**Same density, different dynamics.** Consider a model one-dimensional path for H₂ dissociation on rigid Cu(111):

$$V(x)=V_0\,\mathrm{sech}^2(x/a)\,[1+\epsilon\tanh^3(x/a)],\qquad |\epsilon|<1 .$$

Here $x\to-\infty$ is the molecule and $x\to+\infty$ the separated atoms. Let $F_c(Q)$ be the centroid free energy in the limit of infinitely many beads, with $F_c\to0$ far from the barrier. Assume it has a single maximum, at $Q_c$. Rates $K$ are fluxes per unit reactant density, and $\beta=1/k_BT$.

**Why CMD needs no transmission factor.** CMD is classical motion of mass $m$ on $F_c$. A trajectory leaving $Q_c$ with $v>0$ runs downhill and cannot return, so

$$K_{\rm CMD}=\frac{e^{-\beta F_c(Q_c)}}{\sqrt{2\pi\beta m}},$$

the Voth–Chandler–Miller rate at $Q_c$.

**Where the inequality comes from.** RPMD samples the same centroid density. Let $h=1$ if the ring polymer ends as product and $h=0$ otherwise. Since $vh\le v\,\theta(v)$, the RPMD flux through any centroid surface is at most its transition-state value. At $Q_c$ this gives

$$K_{\rm RPMD}=\kappa K_{\rm CMD},\qquad \kappa\le1 .$$

The premise is that trajectories finally leave the barrier.

**Which groups matter.** At the top of $V$, $m\omega_b^2=2V_0/a^2$. The quantities $V_0,a,m,\beta,\hbar$ contain three dimensions, which leaves $u=\beta\hbar\omega_b$ and $b=\beta V_0$, besides $\epsilon$. Hence $\kappa=\kappa(u,b,\epsilon)$.

**The parabolic limit.** Let $b\to\infty$ at fixed $u<2\pi$. The non-centroid modes, two for each $k\ge1$, have free frequencies $\omega_k=2\pi k/\beta\hbar$ and barrier frequencies $\Omega_k^2=\omega_k^2-\omega_b^2$. Their Gaussian integrals give, relative to the classical rate,

$$P=\prod_{k\ge1}\frac{\omega_k^2}{\Omega_k^2}=\frac{u/2}{\sin(u/2)} .$$

For small $u$, $P\simeq1+u^2/24$. Near $u=2\pi$, $P\simeq2\pi/(2\pi-u)$. The divergence defines $T_c=\hbar\omega_b/2\pi k_B$. For a parabola the centroid decouples from the other modes, so $\kappa=1$ above $T_c$.

**What first separates the two rates.** Let $c=V'''(0)=6\epsilon V_0/a^3$. The modes $x_k$, each of mass $m$ at temperature $T$, push the centroid with the fluctuating force $-\tfrac c2\sum_k(x_k^2-\langle x_k^2\rangle)$; its mean is balanced at $Q_c$. On the inverted parabola the outcome is product if $v+w>0$, where

$$w=-\frac{c}{2m}\int_0^\infty e^{-\omega_bt}\sum_k\left(x_k^2(t)-\langle x_k^2\rangle\right)dt .$$

Averaging $v$ over its Maxwell distribution gives $\kappa=\langle e^{-\beta mw^2/2}\rangle\simeq1-\beta m\langle w^2\rangle/2$.

For each mode the correlation of $x_k^2$ is $2\langle x_k^2\rangle^2\cos^2\Omega_kt$, with $\langle x_k^2\rangle=1/\beta m\Omega_k^2$. With $r_k=(2\pi k/u)^2$, the leading term in $1/b$ is

$$1-\kappa\simeq\frac{\gamma}{4}\sum_{k\ge1}\frac{1}{(r_k-1)^2}\left[1+\frac{1}{4r_k-3}\right],\qquad \gamma=\frac{c^2}{\beta m^3\omega_b^6}=\frac{9\epsilon^2}{2b}.$$

**How each parameter acts.** For small $u$, $r_k\gg1$ and $\sum_k k^{-4}=\pi^4/90$, so

$$1-\kappa\simeq\frac{\epsilon^2\hbar^4\beta^3V_0}{320\,m^2a^4}.$$

Heating, a heavier mass, a wider barrier or a smaller $|\epsilon|$ closes the gap. Raising $V_0$ at fixed $a$ opens it, because $\omega_b$ rises too. At fixed $u$, raising $b$ closes it.

**Where the expansion ends.** Near $T_c$ the $k=1$ term gives $1-\kappa\simeq\pi^2\gamma/[2(2\pi-u)^2]$. Extrapolated to 1, it marks a crossover at $2\pi-u=\pi\sqrt{\gamma/2}$, a width proportional to $b^{-1/2}$.

**The cold side.** Below $T_c$ the inequality stands while $F_c$ keeps a single maximum. Free paths with fixed centroid have variance $\lambda^2=\beta\hbar^2/12m$. Jensen's inequality and the barrier area $2V_0a$ give

$$\beta F_c(Q_c)\le\frac{2\beta V_0a}{\sqrt{2\pi}\,\lambda}=4\sqrt{\frac3\pi}\,\frac{b^{3/2}}{u}\propto T^{-1/2}.$$

This bound drops below the classical exponent $b$ for $T<T_J=\pi\hbar^2\omega_b^2/(48V_0k_B)$.

**Numbers for the model.** Assume $V_0=$ 0.5 eV, $a=$ 0.5 Å and $\epsilon=$ 0.5, with $m$ half the atomic mass (H: 1.008 amu, D: 2.014 amu). For H₂, $T_c=$ 336 K, the crossover with $\gamma$ taken at $T_c$ lies at 370 K, and $T_J=$ 50.4 K. The leading terms are:

| Path | $T$ (K) | $u$ | $P$ | $1-\kappa$ |
|---|---|---|---|---|
| H₂ | 1000 | 2.11 | 1.21 | 8.68 × 10⁻⁴ |
| H₂ | 600 | 3.52 | 1.79 | 0.00702 |
| H₂ | 400 | 5.28 | 5.52 | 0.157 |
| D₂ | 600 | 2.49 | 1.31 | 0.00112 |

In this model, cooling H₂ towards $T_c$ raises the tunnelling factor and widens the gap between the rates; deuteration at 600 K reduces both.

How fast does the gap between the two rates close on heating, and where does the small-$u$ law describe it? The leading term of $1-\kappa$ in $1/b$ is plotted against temperature for H₂ and D₂, together with its small-$u$ form, at fixed $V_0=$ 0.5 eV, $a=$ 0.5 Å and $\epsilon=$ 0.5. The small-$u$ law lies below the leading term throughout; it comes close for D₂ at the hot end and falls far short for H₂ at the cold end, where the gap rises steeply towards the crossover.

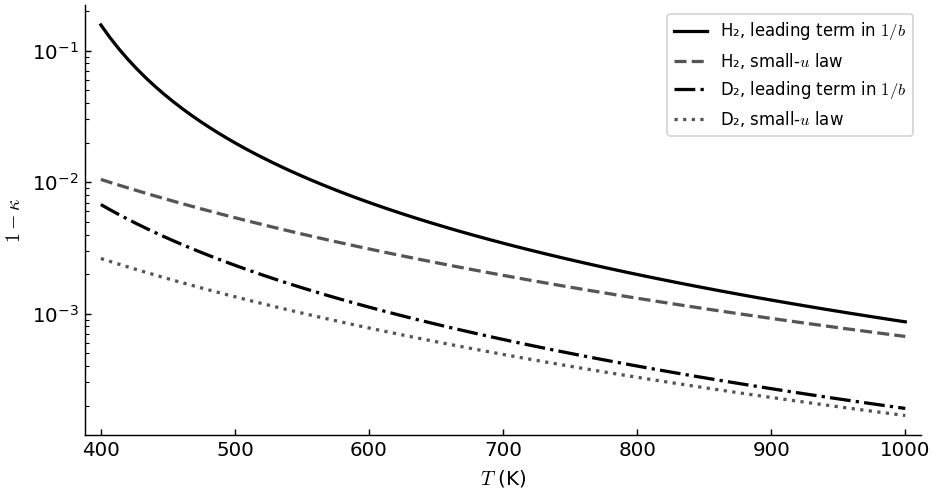

